# A Ta marker in a growing Co₂Si layer

## Problem

A cobalt film on silicon is annealed at 723 K for 1800 s. One silicide layer, Co₂Si, grows between the two elements. Before the anneal, a sparse Ta marker was placed at the Co/Si interface. The marker is assumed to be inert and to have neither thickness nor any blocking effect.

After the anneal, the exercise gives these readings:

| Quantity | Symbol | Value |
|---|---|---|
| Co₂Si between marker and silicon | $\ell_s$ | 120 nm |
| Co₂Si between marker and cobalt | $\ell_m$ | 30 nm |
| Uncertainty of the marker position at fixed total thickness | $\delta$ | 3 nm |

Three parameters of the model are assumed:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Gibbs energy released per formula unit Co₂Si | $g$ | 1.2 eV |
| Volume per formula unit Co₂Si | $\Omega$ | 0.033 nm³ |
| Volume per atom in the silicon crystal | $v$ | 0.020 nm³ |

Find

1. the ratio of the intrinsic mobilities of Co and Si in the layer, with the range that $\delta$ allows;
2. the two mobility diffusion coefficients;
3. the displacement of the marker relative to the unreacted silicon crystal.

**Premises.** The layer is a line compound $M_a\mathrm{Si}_b$, here with $M=\mathrm{Co}$, $a=2$, $b=1$. The elements do not dissolve in each other, no voids form, and the lateral dimensions stay fixed. Temperature and pressure are uniform, and vacancies are in equilibrium throughout the layer. Each species is driven by the gradient of its own chemical potential, without cross terms, and its mobility is constant in the layer. For parts 2 and 3 the starting thickness of the silicide is zero. For part 2 the two interfaces are also in local equilibrium.

## Solution

### Comment 1: What "mobility" means here

Let $B_i$ be the drift velocity per unit force of species $i$, and define

$$D_i = k_BT\,B_i .$$

Hence $D_M/D_{\mathrm{Si}}=B_M/B_{\mathrm{Si}}$. With $x$ pointing from metal to silicon, the fluxes relative to the silicide lattice are

$$J_i=-\frac{C_iD_i}{k_BT}\frac{\partial\mu_i}{\partial x},\qquad C_M=\frac{a}{\Omega},\quad C_{\mathrm{Si}}=\frac{b}{\Omega}.$$

The chemical potentials can vary across the layer although the composition does not. For a narrow homogeneity range, a finite change of $\mu_i$ corresponds to a small change of $C_i$. The line compound is the limit in which the change of $C_i$ goes to zero at a fixed change of $\mu_i$.

### Comment 2: Why the marker divides the layer once and for all

Inside the layer the concentrations are constant in time. Conservation of each species then gives

$$\frac{\partial J_i}{\partial x}=-\frac{\partial C_i}{\partial t}=0 .$$

Both fluxes are therefore uniform in $x$ at any given time. Their sum is uniform too, so no lattice sites are created or removed inside the layer. New silicide is added at its two ends. The inert marker stays on its lattice plane, with one growing part on each side.

### Comment 3: Which species builds which part

At the start there is no metal on the silicon side of the marker. All metal found there later has crossed the marker plane. Per unit area, the number of metal atoms that crossed is

$$N_M=\frac{a\,\ell_s}{\Omega}.$$

Likewise, all silicon on the metal side has crossed in the opposite direction:

$$N_{\mathrm{Si}}=\frac{b\,\ell_m}{\Omega}.$$

The metal flux thus builds the part next to the silicon, and the silicon flux builds the part next to the metal. Division gives

$$\frac{\ell_s}{\ell_m}=\frac{b}{a}\,\frac{N_M}{N_{\mathrm{Si}}}.$$

The stoichiometric factor enters because one formula unit on the silicon side needs $a$ transported metal atoms, while one on the metal side needs $b$ transported silicon atoms.

For the given readings,

- $N_{\mathrm{Co}}$ = 2 × 120 nm / 0.033 nm³ = 7270 nm⁻²,
- $N_{\mathrm{Si}}$ = 1 × 30 nm / 0.033 nm³ = 909 nm⁻².

### Comment 4: Why the concentrations leave no second factor

The flux $J_i$ contains $C_i$, which seems to bring in another factor $a/b$. The driving forces cancel it. At fixed temperature and pressure, with vacancies in equilibrium, the Gibbs–Duhem relation reads

$$C_M\frac{\partial\mu_M}{\partial x}+C_{\mathrm{Si}}\frac{\partial\mu_{\mathrm{Si}}}{\partial x}=0 .$$

Insert the flux laws and multiply by $-1/(k_BT)$:

$$\frac{J_M}{D_M}+\frac{J_{\mathrm{Si}}}{D_{\mathrm{Si}}}=0
\quad\Longrightarrow\quad
\frac{J_M}{|J_{\mathrm{Si}}|}=\frac{D_M}{D_{\mathrm{Si}}}.$$

This ratio is constant in time, so the integrated fluxes have it as well: $N_M/N_{\mathrm{Si}}=D_M/D_{\mathrm{Si}}$. With Comment 3,

$$\boxed{\frac{\ell_s}{\ell_m}=\frac{b\,D_M}{a\,D_{\mathrm{Si}}}}$$

Neither $g$ nor local equilibrium at the interfaces has been used.

### Part 1: The mobility ratio

Solving for the mobilities with $a=2$ and $b=1$,

$$\frac{D_{\mathrm{Co}}}{D_{\mathrm{Si}}}=\frac{a}{b}\,\frac{\ell_s}{\ell_m}.$$

The readings give 2 × (120 nm)/(30 nm) = **8**.

If the marker lies $\delta$ closer to the silicon, $\ell_s$ decreases by $\delta$ and $\ell_m$ increases by $\delta$. The opposite error reverses both changes. The ratio therefore lies between

$$\frac{a}{b}\,\frac{\ell_s-\delta}{\ell_m+\delta}
\quad\text{and}\quad
\frac{a}{b}\,\frac{\ell_s+\delta}{\ell_m-\delta},$$

that is, between 7.09 and 9.11.

A marker in the middle of the layer would not mean equal mobilities. Setting $\ell_s=\ell_m$ gives $D_M/D_{\mathrm{Si}}=a/b$, which is 2 for Co₂Si. Equal mobilities would give $\ell_s/\ell_m=b/a=1/2$.

### Comment 5: If Fick's law defines the coefficients

Another convention writes $J_i=-\mathcal D_i\,\partial C_i/\partial x$ for a phase with a small but finite homogeneity range. Let $V_i$ be the partial volume per atom of species $i$, with no vacancy contribution to the volume. Then $C_MV_M+C_{\mathrm{Si}}V_{\mathrm{Si}}=1$. The Gibbs–Duhem relation for volumes, $C_M\,dV_M+C_{\mathrm{Si}}\,dV_{\mathrm{Si}}=0$, leaves

$$V_M\,dC_M+V_{\mathrm{Si}}\,dC_{\mathrm{Si}}=0 .$$

The flux ratio becomes

$$\frac{J_M}{|J_{\mathrm{Si}}|}=\frac{\mathcal D_M V_{\mathrm{Si}}}{\mathcal D_{\mathrm{Si}}V_M}
=\frac{D_M}{D_{\mathrm{Si}}}.$$

The boxed formula may therefore be used with $\mathcal D_i$ in place of $D_i$ if $V_M=V_{\mathrm{Si}}$. Otherwise the factor $V_{\mathrm{Si}}/V_M$ must be kept.

### Comment 6: What the marker cannot give by itself

The marker fixes a ratio. The separate coefficients also require the driving force and the time. Integrating the Gibbs–Duhem relation at the fixed ratio $a:b$ shows that

$$a\mu_M+b\mu_{\mathrm{Si}}=G$$

is constant across the layer, where $G$ is the Gibbs energy per formula unit. Let $\mu_i^0$ be the chemical potential of the pure element. Local equilibrium gives $\mu_M=\mu_M^0$ at the metal and $\mu_{\mathrm{Si}}=\mu_{\mathrm{Si}}^0$ at the silicon. With $g=a\mu_M^0+b\mu_{\mathrm{Si}}^0-G$, the drops in chemical potential along the directions of transport are

$$\Delta\mu_M=\mu_M^0-\frac{G-b\mu_{\mathrm{Si}}^0}{a}=\frac{g}{a},\qquad
\Delta\mu_{\mathrm{Si}}=\frac{g}{b}.$$

Uniform fluxes and constant mobilities make the potentials linear in $x$. With $\ell=\ell_s+\ell_m$, the two parts grow at the rates

$$\frac{d\ell_s}{dt}=\frac{\Omega J_M}{a}=\frac{gD_M}{a\,k_BT\,\ell},\qquad
\frac{d\ell_m}{dt}=\frac{\Omega|J_{\mathrm{Si}}|}{b}=\frac{gD_{\mathrm{Si}}}{b\,k_BT\,\ell}.$$

Their quotient is again the boxed formula. Their sum, integrated from zero thickness, is the parabolic law

$$\ell^2=\frac{2g}{k_BT}\left(\frac{D_M}{a}+\frac{D_{\mathrm{Si}}}{b}\right)t .$$

### Part 2: The separate coefficients

The share of the silicon-side part in the total growth is constant, so $\ell\,d\ell_s/dt=(\ell_s/\ell)\,\ell\,d\ell/dt=\ell\,\ell_s/(2t)$. The same step holds for $\ell_m$. Therefore

$$D_M=\frac{a\,k_BT\,\ell\,\ell_s}{2gt},\qquad
D_{\mathrm{Si}}=\frac{b\,k_BT\,\ell\,\ell_m}{2gt}.$$

Here $\ell$ = 150 nm and $k_BT$ = 0.0623 eV. The energy units cancel and nm²/s remains:

- $D_{\mathrm{Co}}$ = 2 × (0.0623 eV)(150 nm)(120 nm) / [2 × (1.2 eV)(1800 s)] = **0.519 nm²/s**,
- $D_{\mathrm{Si}}$ = 1 × (0.0623 eV)(150 nm)(30 nm) / [2 × (1.2 eV)(1800 s)] = **0.0649 nm²/s**.

Both values rest on the assumed $g$ and belong to the model. Their quotient is independent of $g$ and reproduces the ratio of Part 1.

### Comment 7: "Original interface" names a starting place

The marker starts at the original interface, but it need not remain at that height above the unreacted silicon crystal. The layer contains $b\ell/\Omega$ silicon atoms per unit area. All of them came from the crystal, whose surface has therefore receded by

$$h=\frac{b\,v}{\Omega}\,\ell .$$

The marker lies $\ell_s$ above the present silicon surface. The original surface plane lies $h$ above it. The displacement of the marker, counted positive towards the metal, is

$$s=\ell_s-h=\ell_s-\frac{b\,v}{\Omega}\,\ell .$$

### Part 3: The displacement

The recession is $h$ = (0.020 nm³ / 0.033 nm³)(150 nm) = 90.9 nm. Hence

$s$ = 120 nm − 90.9 nm = **29.1 nm**.

The marker has moved towards the metal. This displacement rests on the assumed volumes.

Suppose that the original surface plane, at height $h$, were mistaken for the marker plane. The thickness ratio would then be

$$\frac{h}{\ell-h}=\frac{b\,v}{\Omega-b\,v},$$

which contains volumes and no mobility. It would lead to an apparent mobility ratio of 3.08 instead of 8. The lengths in the boxed formula must be measured from the marker itself to the two present interfaces of the layer.

The plot below shows the mobility ratio that the boxed formula gives for Co₂Si when a plane at a given distance from the silicon interface is taken as the marker plane, with the total thickness fixed at 150 nm. The curve steepens towards the metal side, and the original surface plane lies well below the true marker on it.

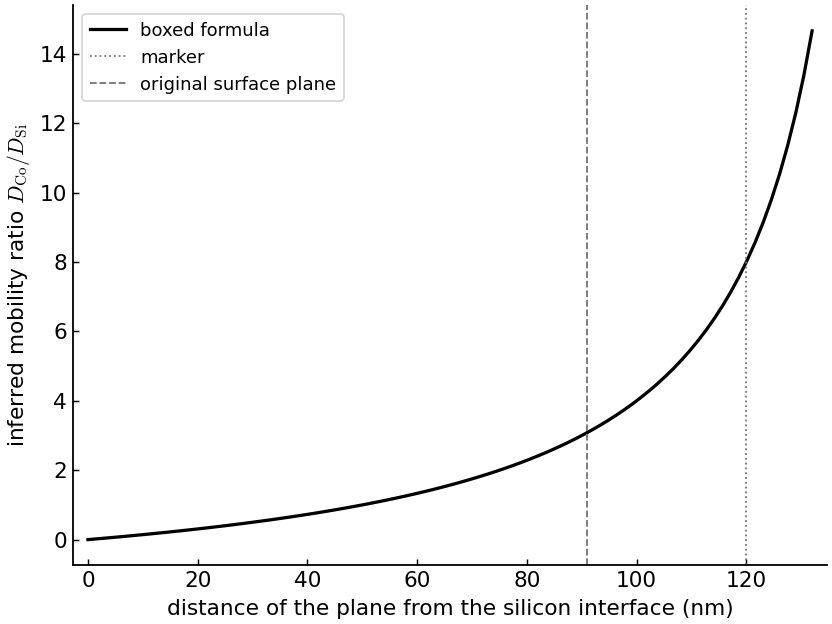

